# Free energies of COF₂ and CF₄ from an equilibrium composition

**Problem.** A charge of $n_0$ = 1 mol COF₂ equilibrates at $T$ = 2200 K and $P$ = 1 bar; the standard pressure is $P^\circ$ = 1 bar. The model assumes a closed ideal-gas mixture of five species, numbered 1 to 5: COF₂, CF₄, CO₂, CO and F, all with positive amounts $n_j$. Readings made up for this exercise are $n_1$ = 0.240 mol and $n_2$ = 0.320 mol, with independent standard uncertainties $\sigma$ = 0.002 mol each. Take $n_0$, $T$ and $P$ as error-free.

(a) Infer the standard molar free energies $g_1$ and $g_2$. (b) Show that composition errors caused by the $g_j$ are reciprocal. (c) Propagate the reading errors.

**Solution (a).** With $p=P/P^\circ$ and $N=\sum_j n_j$,

$$G=\sum_j n_j\left[g_j+RT\ln\frac{p\,n_j}{N}\right].$$

The element balances give

$$n_3=n_2,\quad n_4=n_0-n_1-2n_2,\quad n_5=2n_4,\quad N=n_0+2n_4.$$

Shifting the energy zero of each element adds a constant to $G$, so we choose the three zeros to make $g_3=g_4=g_5=0$. Then $g_1$ and $g_2$ are the standard reaction free energies of CO + 2F → COF₂ and 2CO + 4F → CF₄ + CO₂.

Setting the derivatives of $G$ with respect to the independent amounts $n_1,n_2$ to zero gives

$$g_1=-RT\ln\frac{n_1N^2}{4n_4^3p^2},\qquad g_2=-2RT\ln\frac{n_2N^2}{4n_4^3p^2}.$$

With $n_4$ = 0.120 mol and $N$ = 1.24 mol, the model's values are **$g_1$ = -72.8 kJ/mol** and **$g_2$ = -156.0 kJ/mol**.

**Solution (b).** The Hessian of $G$ in $(n_1,n_2)$ is

$$H=RT\begin{pmatrix}1/n_1+w&2w\\2w&2/n_2+4w\end{pmatrix},\qquad w=\frac3{n_4}-\frac4N.$$

Since $N>3n_4$, we have $w>0$. Hence $H_{11}>0$ and

$$\det H=(RT)^2\left[\frac{2}{n_1n_2}+w\left(\frac4{n_1}+\frac2{n_2}\right)\right]>0.$$

The stationary point is therefore the unique minimum and, by the implicit function theorem, depends smoothly on the $g_j$.

Now let all five $g_j$ vary at fixed $T$, $P$ and element totals. Each allowed composition makes $G$ an affine function of the $g_j$, so the minimum $G_{\min}$ is concave in them. The shift in composition contributes nothing to first order, because $G$ is stationary. Thus $\partial G_{\min}/\partial g_j=n_j$, and

$$S_{jk}\equiv\frac{\partial n_j}{\partial g_k}=\frac{\partial^2G_{\min}}{\partial g_k\,\partial g_j}=\frac{\partial n_k}{\partial g_j}.$$

The error matrix $S$ is **symmetric and negative semidefinite**. In particular $S_{jj}\le0$: raising $g_j$ alone cannot raise $n_j$.

For species 1 and 2, differentiating the conditions in (a) gives $\delta\mathbf g=-H\,\delta\mathbf n$, so their block of $S$ is $-H^{-1}$. To first order, an error of +1 kJ/mol produces:

| Error in | $\delta n_1$ (mol) | $\delta n_2$ (mol) |
|---|---|---|
| $g_1$ (COF₂) | −0.00972 | 0.00453 |
| $g_2$ (CF₄) | 0.00453 | −0.00270 |

An error in the COF₂ datum shifts CF₄ as much as the same error in the CF₄ datum shifts COF₂.

**Solution (c).** To first order, $\delta\mathbf g=-H\,\delta\mathbf n$ turns the reading covariance $\sigma^2\mathbf 1$ into $\sigma^2H^2$:

$$\sigma_1=\sigma\sqrt{H_{11}^2+H_{12}^2},\quad \sigma_2=\sigma\sqrt{H_{12}^2+H_{22}^2},\quad \rho=\frac{\sigma^2H_{12}(H_{11}+H_{22})}{\sigma_1\sigma_2}.$$

The uncertainties of $g_1$ and $g_2$ are **$\sigma_1$ = 1.9 kJ/mol** and **$\sigma_2$ = 3.8 kJ/mol**, with correlation coefficient $\rho$ = 0.995.

For 2COF₂ → CF₄ + CO₂, the dependence on $n_4$ and $N$ cancels:

$$D=g_2-2g_1=-2RT\ln\frac{n_2}{n_1},\qquad \sigma_D=2RT\sigma\sqrt{n_1^{-2}+n_2^{-2}}.$$

This gives $D$ = -10.52 kJ/mol with $\sigma_D$ = 0.38 kJ/mol, so the readings fix this combination more tightly than either $g_1$ or $g_2$.

Would $D$ still be the best-determined of the three at another composition? The plot shows the first-order uncertainties against the reading $n_2$, with $n_1$ = 0.240 mol, $\sigma$ = 0.002 mol and $T$ = 2200 K held fixed. At small $n_2$, $\sigma_D$ exceeds $\sigma_1$, but as $n_2$ approaches $(n_0-n_1)/2$ = 0.380 mol, where CO and F run out, $\sigma_1$ and $\sigma_2$ grow as $1/n_4$ while $\sigma_D$ keeps falling.

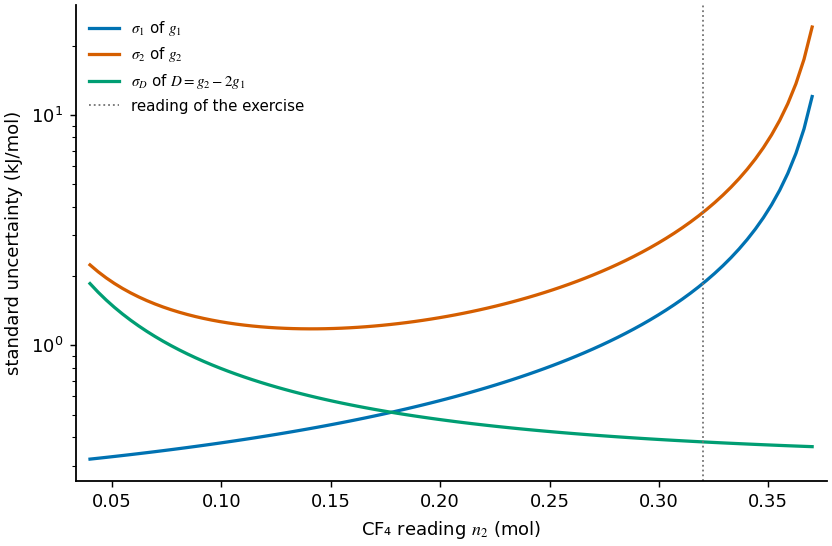

